**Leila:** This is a model colour centre in silicon carbide, with twelve charge traps nearby that fill and empty at random. Their changing fields shift its optical line, and the accumulated spectrum broadens. From zero field upwards, the broadening grows. I'd say the field induces the whole dipole that the traps act on.

**Mateo:** I'd say part of that dipole is there without any field.

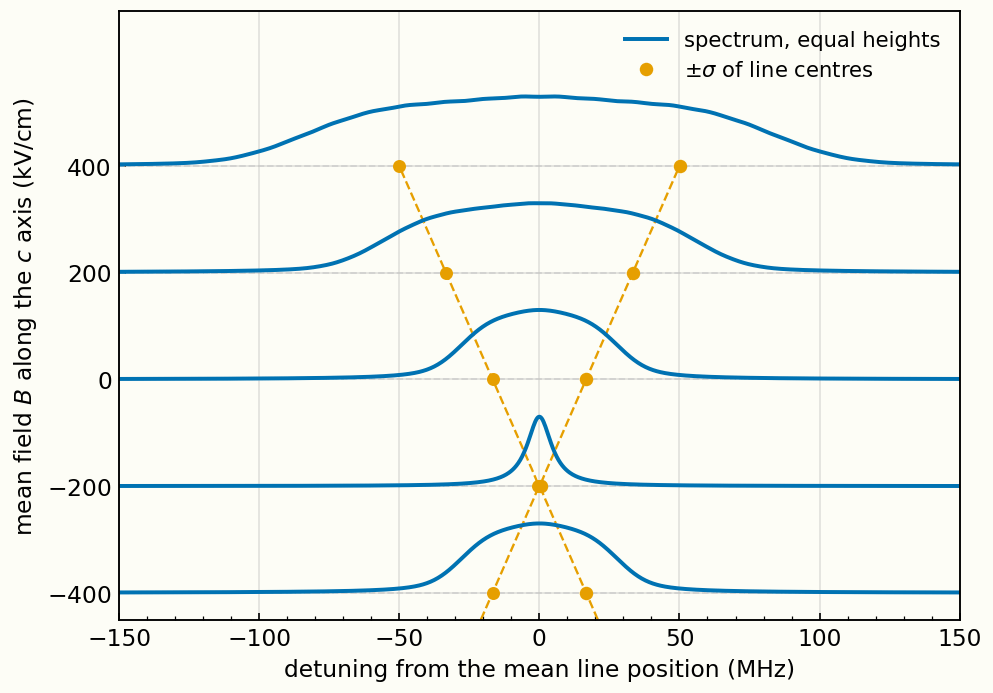

**Leila:** What decides it?

**Mateo:** Compare the rows at +200 and −200 kV/cm. An induced dipole only changes sign when the field is reversed, so your centre would give both rows the same width.

**Leila:** They are nothing alike. All right, there is a built-in part. Then the orange lines cross where the two parts cancel?

**Mateo:** Yes. The scatter of the line centres follows

$$\sigma \propto |d+\alpha B|,$$

where $d$ is the built-in dipole change between the two optical levels, $\alpha$ the change in polarisability, and $B$ the mean field. The crossing gives you $d/\alpha$ directly.

**Leila:** Have the traps gone quiet there?

**Mateo:** No, the calculation keeps their switching the same in every row. The centre has stopped responding to them, apart from a tiny second-order remainder. The width left in that spectrum is almost entirely the natural linewidth, set by the excited state's lifetime.

**Leila:** So in a real sample I'd have to check that the field leaves the traps' filling alone before I read off $d/\alpha$.

**Mateo:** Exactly. Now try a new centre: same traps, same $\alpha$, twice the $d$.

**Leila:** The crossing moves twice as far from zero field, so the whole V slides down by one row. At zero field, the new centre has the scatter this one has a row higher: about 33 MHz either side.

**Mateo:** And which field would make this one equally noisy from the other side of its crossing?

**Leila:** Two rows below the crossing, so −600 kV/cm, just off the plot.